# Redeposition on the sidewall of a sputter-etched iridium trench

## Question

I am etching a long, straight trench into an iridium electrode in an Ar/Cl2 plasma. Ions strike the flat trench floor and eject iridium, and part of that iridium lands on the vertical sidewalls. I assume a sticking probability of $s=$ 0.5 on the walls.

How does the deposited flux depend on height above the floor, and what does the foot of the wall receive? I would also like to know how thick the film becomes while the floor is moving down, and what happens to my estimate if the atoms that fail to stick get a second chance on the opposite wall.

## Answer

Let the floor have width $w$, let $J$ be the number of ions striking unit floor area per unit time, and let $Y$ be the number of iridium atoms ejected per ion. The flux deposited at height $z$ by atoms flying straight from floor to wall is

$$
\Gamma_{\rm dep}(z)=\frac{sYJ}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].
$$

Just above the floor this becomes $sYJ/2$: half the emitted flux density arrives there, and a fraction $s$ of it stays.

### Premises and coordinates

The floor is the strip $0<x<w$ in the plane $z=0$, and the trench runs along $y$ without end. The walls are the planes $x=0$ and $x=w$. I compute the deposit on the wall $x=0$; the other wall has the same profile by mirror symmetry.

1. **Uniform emission.** $J$ and $Y$ have the same values everywhere on the floor. The emitted flux density is therefore a constant, $\Phi=YJ$, in atoms per unit floor area and time. $Y$ counts iridium atoms, whatever species carries them.
2. **Cosine law.** Unit floor area sends the flux $\Phi\cos\theta_e/\pi$ into unit solid angle at angle $\theta_e$ from the floor normal.
3. **Free flight.** Ejected atoms travel in straight lines without collisions in the gas, and the floor moves by a vanishing distance during a flight.
4. **Sticking.** An arriving atom stays with probability $s$, independent of its angle and energy. For now, an atom that does not stick leaves the trench without landing again.
5. **No removal from the wall.** The ions travel parallel to the walls, and neither ions nor chlorine remove the deposit.

The factor $1/\pi$ in premise 2 follows from counting every emitted atom once:

$$
\int_0^{\pi/2}\frac{\cos\theta_e}{\pi}\,2\pi\sin\theta_e\,d\theta_e=1 .
$$

### Step 1: one floor element and one wall element

Take a wall point at $(0,0,z)$ with $z>0$ and a floor element $dx\,dy$ at $(x,y,0)$. Their separation is

$$
r=\sqrt{x^2+y^2+z^2}.
$$

The floor normal points along $+z$, so the emission angle satisfies $\cos\theta_e=z/r$. The wall normal points into the trench along $+x$, so the arrival angle, measured from that normal, satisfies $\cos\theta_r=x/r$.

A wall element of area $dA$ fills the solid angle $dA\cos\theta_r/r^2$ as seen from the floor element. Multiply this by the emission per solid angle and by the emitting area, then divide by $dA$. The contribution to the arriving flux density is

$$
d\Gamma=\frac{\Phi}{\pi}\,\frac{\cos\theta_e\cos\theta_r}{r^2}\,dx\,dy
=\frac{\Phi}{\pi}\,\frac{xz}{(x^2+y^2+z^2)^2}\,dx\,dy .
$$

The region between the walls is convex, so no part of the trench blocks any of these straight paths. The whole floor contributes.

### Step 2: sum along the trench

Set $\rho^2=x^2+z^2$ and substitute $y=\rho\tan\varphi$. Then $dy=\rho\,d\varphi/\cos^2\varphi$ and $\rho^2+y^2=\rho^2/\cos^2\varphi$, which gives

$$
\int_{-\infty}^{\infty}\frac{dy}{(\rho^2+y^2)^2}
=\frac{1}{\rho^3}\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi
=\frac{\pi}{2\rho^3}.
$$

The factor $\pi$ cancels the one from the cosine law, leaving

$$
\Gamma(z)=\frac{\Phi}{2}\int_0^w\frac{xz}{(x^2+z^2)^{3/2}}\,dx .
$$

### Step 3: sum across the floor

Since

$$
\frac{d}{dx}\left[-\frac{z}{\sqrt{x^2+z^2}}\right]=\frac{xz}{(x^2+z^2)^{3/2}},
$$

the integral is the difference of the bracket between $x=w$ and $x=0$. At $x=0$ the bracket equals $-1$, because $z>0$. Hence

$$
\Gamma(z)=\frac{\Phi}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].
$$

Multiplying by $s$ and inserting $\Phi=YJ$ gives the deposited flux stated at the top.

### The same result from the wall's point of view

There is a second route that explains the factor of one half. Seen from the wall point, the floor element fills the solid angle $d\Omega=\cos\theta_e\,dx\,dy/r^2$. The expression from Step 1 then reads

$$
d\Gamma=\frac{\Phi}{\pi}\cos\theta_r\,d\Omega .
$$

The cosine law has made the floor equally bright in every direction, so only the range of directions that meet the floor matters.

Describe a direction by its angle $\varphi$ from straight down, measured in the trench cross-section, and its angle $\chi$ out of that cross-section. Then $\cos\theta_r=\cos\chi\sin\varphi$ and $d\Omega=\cos\chi\,d\chi\,d\varphi$. The floor occupies $0<\varphi<\gamma$, where $\tan\gamma=w/z$, and all $\chi$ between $-\pi/2$ and $\pi/2$. Therefore

$$
\Gamma=\frac{\Phi}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\chi\,d\chi\int_0^\gamma\sin\varphi\,d\varphi
=\frac{\Phi}{2}(1-\cos\gamma),
$$

and $\cos\gamma=z/\sqrt{z^2+w^2}$ restores the profile. As $z\to0^+$, $\gamma\to\pi/2$: the floor fills the lower half of the wall's field of view. By symmetry that half carries half of the flux a fully surrounding source of the same brightness would deliver.

### Shape of the profile and an atom count

The derivative of the arriving flux is

$$
\frac{d\Gamma}{dz}=-\frac{\Phi}{2}\,\frac{w^2}{(z^2+w^2)^{3/2}}<0,
$$

so the flux falls steadily with height. It reaches half its foot value when $z/\sqrt{z^2+w^2}=1/2$, that is, at $z=w/\sqrt3$. For $z\gg w$, expanding the square root gives $\Gamma\simeq\Phi w^2/(4z^2)$.

How far up the wall must one go before the inverse-square form can replace the full profile? The plot shows both against $z/w$, with the flux divided by its foot value $\Phi/2$, so the curves hold for any trench width and emitted flux. At $z=w$ the far form is still too large by a factor of 1.71, and the two curves merge only at heights of several trench widths.

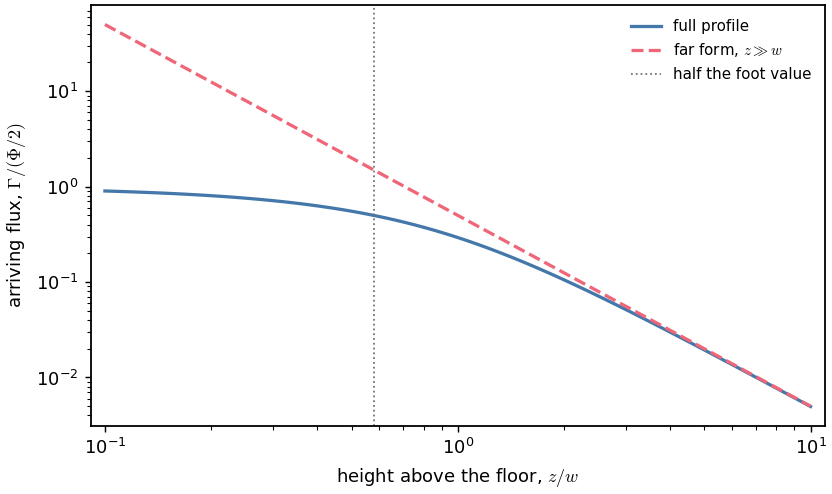

Now count atoms per unit trench length. One wall of height $H$ receives

$$
\int_0^H\Gamma\,dz=\frac{\Phi}{2}\left[H+w-\sqrt{H^2+w^2}\right].
$$

As $H\to\infty$, $\sqrt{H^2+w^2}-H\to0$, and the wall receives $\Phi w/2$. Two such walls receive $\Phi w$, which is everything the floor emits. For finite $H$, the fraction of emitted atoms that reaches either wall is

$$
f_H=1+\frac{H}{w}-\sqrt{1+\frac{H^2}{w^2}},
$$

and a fraction $sf_H$ is deposited under premise 4.

### Film thickness while the floor moves down

The profile above is a rate at one instant. To turn it into a thickness, add two premises: the film has the same number density $n$ of iridium atoms as the etched electrode, and the film is thin enough to leave the trench geometry, including $w$, unchanged.

The floor then recedes at speed $v=\Phi/n$. A point on the etched wall is exposed when the floor passes it. Afterwards its height above the floor grows as $dz=v\,dt$. Its film thickness $\tau$ obeys $d\tau/dt=\Gamma_{\rm dep}/n$, so

$$
\frac{d\tau}{dz}=\frac{\Gamma_{\rm dep}}{nv}
=\frac{s}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].
$$

Both $n$ and $\Phi$ have cancelled. With $\tau=0$ at the moment of exposure, integration gives

$$
\tau(z)=\frac{s}{2}\left[z+w-\sqrt{z^2+w^2}\right].
$$

Here $z$ is the present height of the wall point above the floor. The deposition *rate* is greatest at the foot, but the *thickness* on the etched wall increases upward, because higher points have been exposed longer. The two scaled profiles are:

| $z/w$ | $\Gamma_{\rm dep}/(s\Phi/2)$ | $\tau/(sw/2)$ |
|---|---|---|
| 0 | 1 | 0 |
| 1/4 | 0.757 | 0.219 |
| 1/2 | 0.553 | 0.382 |
| 1 | 0.293 | 0.586 |
| 2 | 0.106 | 0.764 |

### A second chance on the opposite wall

Now relax the last part of premise 4. Let every atom that fails to stick leave the wall at once, with a cosine distribution about the wall normal. Atoms leaving a flat wall cannot strike that same wall directly, so the second-flight flux from wall to wall comes from the opposite side.

At height $z'$, the opposite wall re-emits $(1-s)\Gamma(z')$. For a path from there to the foot of our wall, both cosines equal $w/r$. The integral along $y$ is the one from Step 2, now with $\rho^2=w^2+z'^2$. The second-flight flux arriving at the foot is therefore

$$
\Gamma_2(0^+)=(1-s)\int_0^H
\frac{w^2}{2(w^2+z'^2)^{3/2}}\,\Gamma(z')\,dz' .
$$

Substitute $u=z'/\sqrt{z'^2+w^2}$. Then $du=w^2dz'/(z'^2+w^2)^{3/2}$ and $\Gamma(z')=\Phi(1-u)/2$, so

$$
\Gamma_2(0^+)=\frac{(1-s)\Phi}{4}\int_0^{u_H}(1-u)\,du
=\frac{(1-s)\Phi}{4}\left(u_H-\frac{u_H^2}{2}\right),
$$

with $u_H=H/\sqrt{H^2+w^2}$. Relative to the direct flux $\Phi/2$ at the foot, this is

$$
\frac{\Gamma_2(0^+)}{\Gamma(0^+)}=\frac{1-s}{2}\left(u_H-\frac{u_H^2}{2}\right).
$$

The parenthesis increases with $u_H$ and tends to $1/2$ for infinitely high walls. The second flight thus adds less than a fraction $(1-s)/4$ to the direct flux at the foot. The same sticking probability applies to both arrivals, so this ratio also holds for the deposits.

### Numerical illustration: the iridium trench

Take a trench of width $w=$ 400 nm, etched 100 nm into the iridium electrode. A vertical mask wall of height 200 nm stands flush above each etched wall, so the total wall height is $H=$ 300 nm. The ion current density at the floor is 10 A/m², carried by singly charged ions. Besides the assumed $s=$ 0.5, I use an assumed yield of $Y=$ 0.4 iridium atoms per ion. The results belong to this model trench.

**Emission.** Dividing the current density by the elementary charge gives $J=$ 6.24 × 10¹⁵ ions cm⁻² s⁻¹. The floor emits $\Phi=YJ=$ 2.50 × 10¹⁵ atoms cm⁻² s⁻¹.

**Direct deposit.** The foot of the wall gains $s\Phi/2=$ 6.24 × 10¹⁴ atoms cm⁻² s⁻¹. At the level of the original electrode surface, 100 nm above the floor, the profile gives 4.73 × 10¹⁴ atoms cm⁻² s⁻¹.

**Atom balance.** At this depth a fraction $f_H=$ 0.500 of the emitted atoms reaches the two walls directly, and a fraction $sf_H=$ 0.250 of the emitted atoms sticks there.

**Film thickness.** At the level of the original surface, the film accumulated since the start of the etch is

$$
\tau=\frac{s}{2}\left[z+w-\sqrt{z^2+w^2}\right],\qquad z=H-h_{\rm mask},
$$

where $h_{\rm mask}$ is the mask height. This evaluates to 21.9 nm on each wall. The two films together take up a fraction 0.110 of the width that the calculation held fixed.

**Second flight.** If the atoms that fail to stick are re-emitted diffusely, their next flight raises the deposit at the foot by a fraction 0.105. The foot then gains 6.90 × 10¹⁴ atoms cm⁻² s⁻¹ from the direct and second flights combined.